# Probability of a negative variance estimate in a one-way random model

## Question

Overlay error along one axis is read at $n$ fields on each of $a$ wafers. The wafer variance component is estimated from the analysis of variance by equating mean squares to their expectations.

(a) Find the joint distribution of the two mean squares.
(b) Derive the probability that the estimated wafer component is negative.
(c) Reduce it to one integral, and to a closed form for five wafers.
(d) Show how the probability depends on the variance ratio, on the number of fields and on the number of wafers.
(e) Evaluate it for a plan in which field noise dominates.

## Premises and conventions

The reading at field $j$ of wafer $i$ is

$$Y_{ij}=\mu+A_i+E_{ij},\qquad i=1,\dots,a,\quad j=1,\dots,n,\qquad a\ge 2,\ n\ge 2 .$$

The wafer effects $A_i$ are $N(0,\sigma_A^2)$ and the field deviations $E_{ij}$ are $N(0,\sigma_E^2)$ with $\sigma_E^2>0$. All of them are mutually independent. The layout is balanced: every wafer has the same $n$. A bar denotes an average, so $\bar Y_i$ is a wafer mean and $\bar Y$ the grand mean. Define

$$\theta=\frac{\sigma_A^2}{\sigma_E^2},\qquad p=a-1,\qquad q=a(n-1),$$

$$M_A=\frac{n}{p}\sum_i(\bar Y_i-\bar Y)^2,\qquad M_E=\frac1q\sum_{i,j}(Y_{ij}-\bar Y_i)^2 .$$

## (a) Distribution of the mean squares

**Lemma.** Let $X_1,\dots,X_m$ be independent $N(\nu,\tau^2)$ variables with $\tau^2>0$ and $m\ge2$. Then $Q=\sum_k(X_k-\bar X)^2$ is independent of $\bar X$, and $Q/\tau^2$ has the $\chi^2_{m-1}$ distribution.

*Proof.* Subtracting $\nu$ from every $X_k$ leaves $Q$ unchanged and shifts $\bar X$ by a constant, so take $\nu=0$. Choose an orthogonal matrix whose first row is $(1,\dots,1)/\sqrt m$, and let $Z$ be its product with the vector $X$. An orthogonal transformation preserves the covariance $\tau^2 I$, so the $Z_k$ are independent $N(0,\tau^2)$. It also preserves length, and $Z_1=\sqrt m\,\bar X$. Therefore

$$Q=\sum_k X_k^2-m\bar X^2=\sum_k Z_k^2-Z_1^2=\sum_{k=2}^m Z_k^2 .$$

This is $\tau^2$ times a sum of $m-1$ squared independent standard normal variables, and it does not involve $Z_1$. ∎

**Within wafers.** Both $\mu$ and $A_i$ cancel in $Y_{ij}-\bar Y_i=E_{ij}-\bar E_i$. The lemma, applied to the $n$ deviations on each wafer, gives a $\chi^2_{n-1}$ variable per wafer after division by $\sigma_E^2$. The wafers are independent, so the degrees of freedom add:

$$V=\frac{qM_E}{\sigma_E^2}\sim\chi^2_q .$$

**Between wafers.** The wafer means $\bar Y_i=\mu+A_i+\bar E_i$ are independent and normal with variance $\sigma_A^2+\sigma_E^2/n$. The lemma, applied to these $a$ means, gives

$$U=\frac{\sum_i(\bar Y_i-\bar Y)^2}{\sigma_A^2+\sigma_E^2/n}=\frac{pM_A}{\sigma_E^2+n\sigma_A^2}\sim\chi^2_p .$$

**Independence.** $U$ is a function of the $A_i$ and $\bar E_i$. $V$ is a function of the within-wafer sums of squares, which by the lemma are independent of the $\bar E_i$, and by premise of the $A_i$. Hence $U$ and $V$ are independent.

## (b) Probability of a negative estimate

A $\chi^2_k$ variable has mean $k$, so

$$\mathrm E[M_A]=\sigma_E^2+n\sigma_A^2,\qquad \mathrm E[M_E]=\sigma_E^2 .$$

Equating the observed mean squares to these expectations and solving gives the unbiased estimator

$$\hat\sigma_A^2=\frac{M_A-M_E}{n}.$$

Since $n>0$, the estimate is negative precisely when $M_A<M_E$. Insert the results of part (a):

$$(\sigma_E^2+n\sigma_A^2)\frac Up<\sigma_E^2\frac Vq .$$

$V$ is positive with probability one. Dividing by $\sigma_E^2(1+n\theta)V/q$ therefore preserves the inequality:

$$F=\frac{U/p}{V/q}<\frac1{1+n\theta}.$$

The ratio of two independent chi-square variables, each divided by its degrees of freedom, has the $F$ distribution. Thus

$$\boxed{P(\hat\sigma_A^2<0)=P\!\left(F_{a-1,\;a(n-1)}<\frac1{1+n\theta}\right)}$$

## (c) Integral and closed form

**One integral.** Put $T=U/(U+V)$ and $S=U+V$. Then $U=ST$ and $V=S(1-T)$, and the Jacobian has absolute value $S$. The joint density of $T$ and $S$ is

$$\frac{t^{p/2-1}(1-t)^{q/2-1}\,s^{(p+q)/2-1}e^{-s/2}}{2^{(p+q)/2}\,\Gamma(p/2)\,\Gamma(q/2)} .$$

Integration over $s$ from 0 to infinity supplies the factor $2^{(p+q)/2}\Gamma((p+q)/2)$. What remains is the beta density in $t$, normalised by $B(p/2,q/2)=\Gamma(p/2)\Gamma(q/2)/\Gamma((p+q)/2)$.

The event in part (b) is $U<\kappa V$ with

$$\kappa=\frac{p}{q(1+n\theta)} .$$

It is equivalent to $T<\kappa/(1+\kappa)$, so

$$P(\hat\sigma_A^2<0)=\frac1{B(p/2,q/2)}\int_0^{z}t^{p/2-1}(1-t)^{q/2-1}\,dt,\qquad z=\frac{p}{p+q(1+n\theta)} .$$

**Five wafers.** Here $p=4$, and the $\chi^2_4$ density is $ue^{-u/2}/4$. Integration by parts gives

$$P(U>x)=\int_x^\infty\frac{u\,e^{-u/2}}4\,du=e^{-x/2}\left(1+\frac x2\right).$$

Let $W=V/2$ and $b=q/2$. Then $W$ has density $w^{b-1}e^{-w}/\Gamma(b)$. Conditioning on $W$ and setting $x=\kappa V=2\kappa W$ gives

$$P(\hat\sigma_A^2<0)=1-\mathrm E\!\left[e^{-\kappa W}(1+\kappa W)\right].$$

The two expectations are gamma integrals:

$$\mathrm E[e^{-\kappa W}]=\frac1{\Gamma(b)}\int_0^\infty w^{b-1}e^{-(1+\kappa)w}\,dw=(1+\kappa)^{-b},$$

$$\mathrm E[\kappa We^{-\kappa W}]=\frac{\kappa\,\Gamma(b+1)}{\Gamma(b)}(1+\kappa)^{-b-1}=b\kappa(1+\kappa)^{-b-1}.$$

Hence, for $a=5$,

$$P(\hat\sigma_A^2<0)=1-(1+\kappa)^{-b}\left(1+\frac{b\kappa}{1+\kappa}\right).$$

## (d) Dependence on the plan

**Variance ratio.** At fixed $a$ and $n$, the upper limit $z$ falls strictly as $\theta$ rises, while the integrand is positive on $(0,1)$. The probability therefore falls strictly with $\theta$. It is largest at $\theta=0$, where it equals $P(F_{p,q}<1)$, and it tends to zero as $\theta\to\infty$ because $z\to0$.

**Number of fields at fixed $n\theta$.** Hold $a$ and $\lambda=n\theta$ fixed while $n$ grows, so that $\theta=\lambda/n$. With $G_p$ the distribution function of $\chi^2_p$, conditioning on $V$ gives

$$P(\hat\sigma_A^2<0)=\mathrm E\!\left[G_p\!\left(\frac{p}{1+\lambda}\,\frac Vq\right)\right].$$

The ratio $V/q$ has mean 1 and variance $2/q$, so it converges in probability to 1. Since $G_p$ is bounded and continuous,

$$P(\hat\sigma_A^2<0)\to G_p\!\left(\frac p{1+\lambda}\right)>0 .$$

For five wafers this limit is $1-e^{-2/(1+\lambda)}\left[1+2/(1+\lambda)\right]$. With few wafers and a finite $n\theta$, a precise value of $M_E$ thus does not remove the risk: the scatter of $M_A$, which has $a-1$ degrees of freedom, remains.

**Number of wafers.** Hold $n$ and $\theta>0$ fixed while $a$ grows. Then $U/p$ and $V/q$ have mean 1 and variances $2/p$ and $2/q$, which tend to zero. Consequently $F$ converges in probability to 1. The threshold $1/(1+n\theta)$ is fixed below 1, so the probability of a negative estimate tends to zero.

The fall of the probability with the number of wafers is shown by evaluating the integral of part (c) against $\theta$ for four values of $a$, with $n=$ 9 fields on each wafer. Every curve falls as $\theta$ rises, and the fall is steeper for more wafers. At $\theta=0$ all four curves start above one half, so there even many wafers do not make a negative estimate rare.

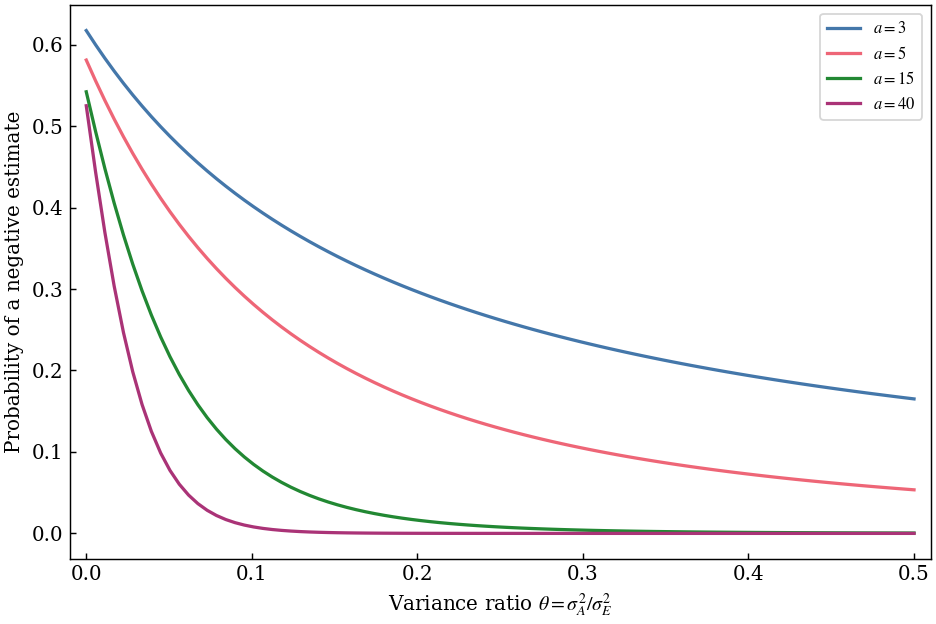

**Truncation.** Replacing a negative estimate by zero introduces a positive bias. Indeed,

$$\max(0,\hat\sigma_A^2)-\hat\sigma_A^2=\max(0,-\hat\sigma_A^2)\ge0,$$

and the right side is positive with the probability found in part (b), which exceeds zero because $z>0$. Since $\hat\sigma_A^2$ is unbiased, the truncated estimator has expectation above $\sigma_A^2$.

## (e) Illustration: wafer component of overlay

A model lot is sampled at $a=$ 5 wafers with $n=$ 9 fields each. The assumed standard deviations are $\sigma_A=$ 0.5 nm for the wafer component and $\sigma_E=$ 2 nm for the field noise. The field noise contributes $\sigma_E^2/n=$ 0.444 nm² to the variance of a wafer mean, more than the wafer component $\sigma_A^2=$ 0.250 nm².

The steps of the evaluation are:

| Quantity | Value |
|---|---:|
| $\theta=\sigma_A^2/\sigma_E^2$ | 0.0625 |
| $n\theta$ | 0.562 |
| Threshold $1/(1+n\theta)$ | 0.640 |
| Degrees of freedom $p$ | 4 |
| Degrees of freedom $q$ | 40 |
| $\kappa=p/[q(1+n\theta)]$ | 0.0640 |
| $b=q/2$ | 20 |

The closed form for five wafers gives

$P(\hat\sigma_A^2<0)=$ **0.363**.

A negative estimate from this plan is therefore compatible with a wafer component that is present in the model. If the wafer component were zero, the same plan would give a negative estimate with probability 0.581, which is more than one half.

With 15 wafers, and the same number of fields and the same assumed standard deviations, the integral in part (c) gives 0.173. The added wafers lower the probability of a negative estimate in this model.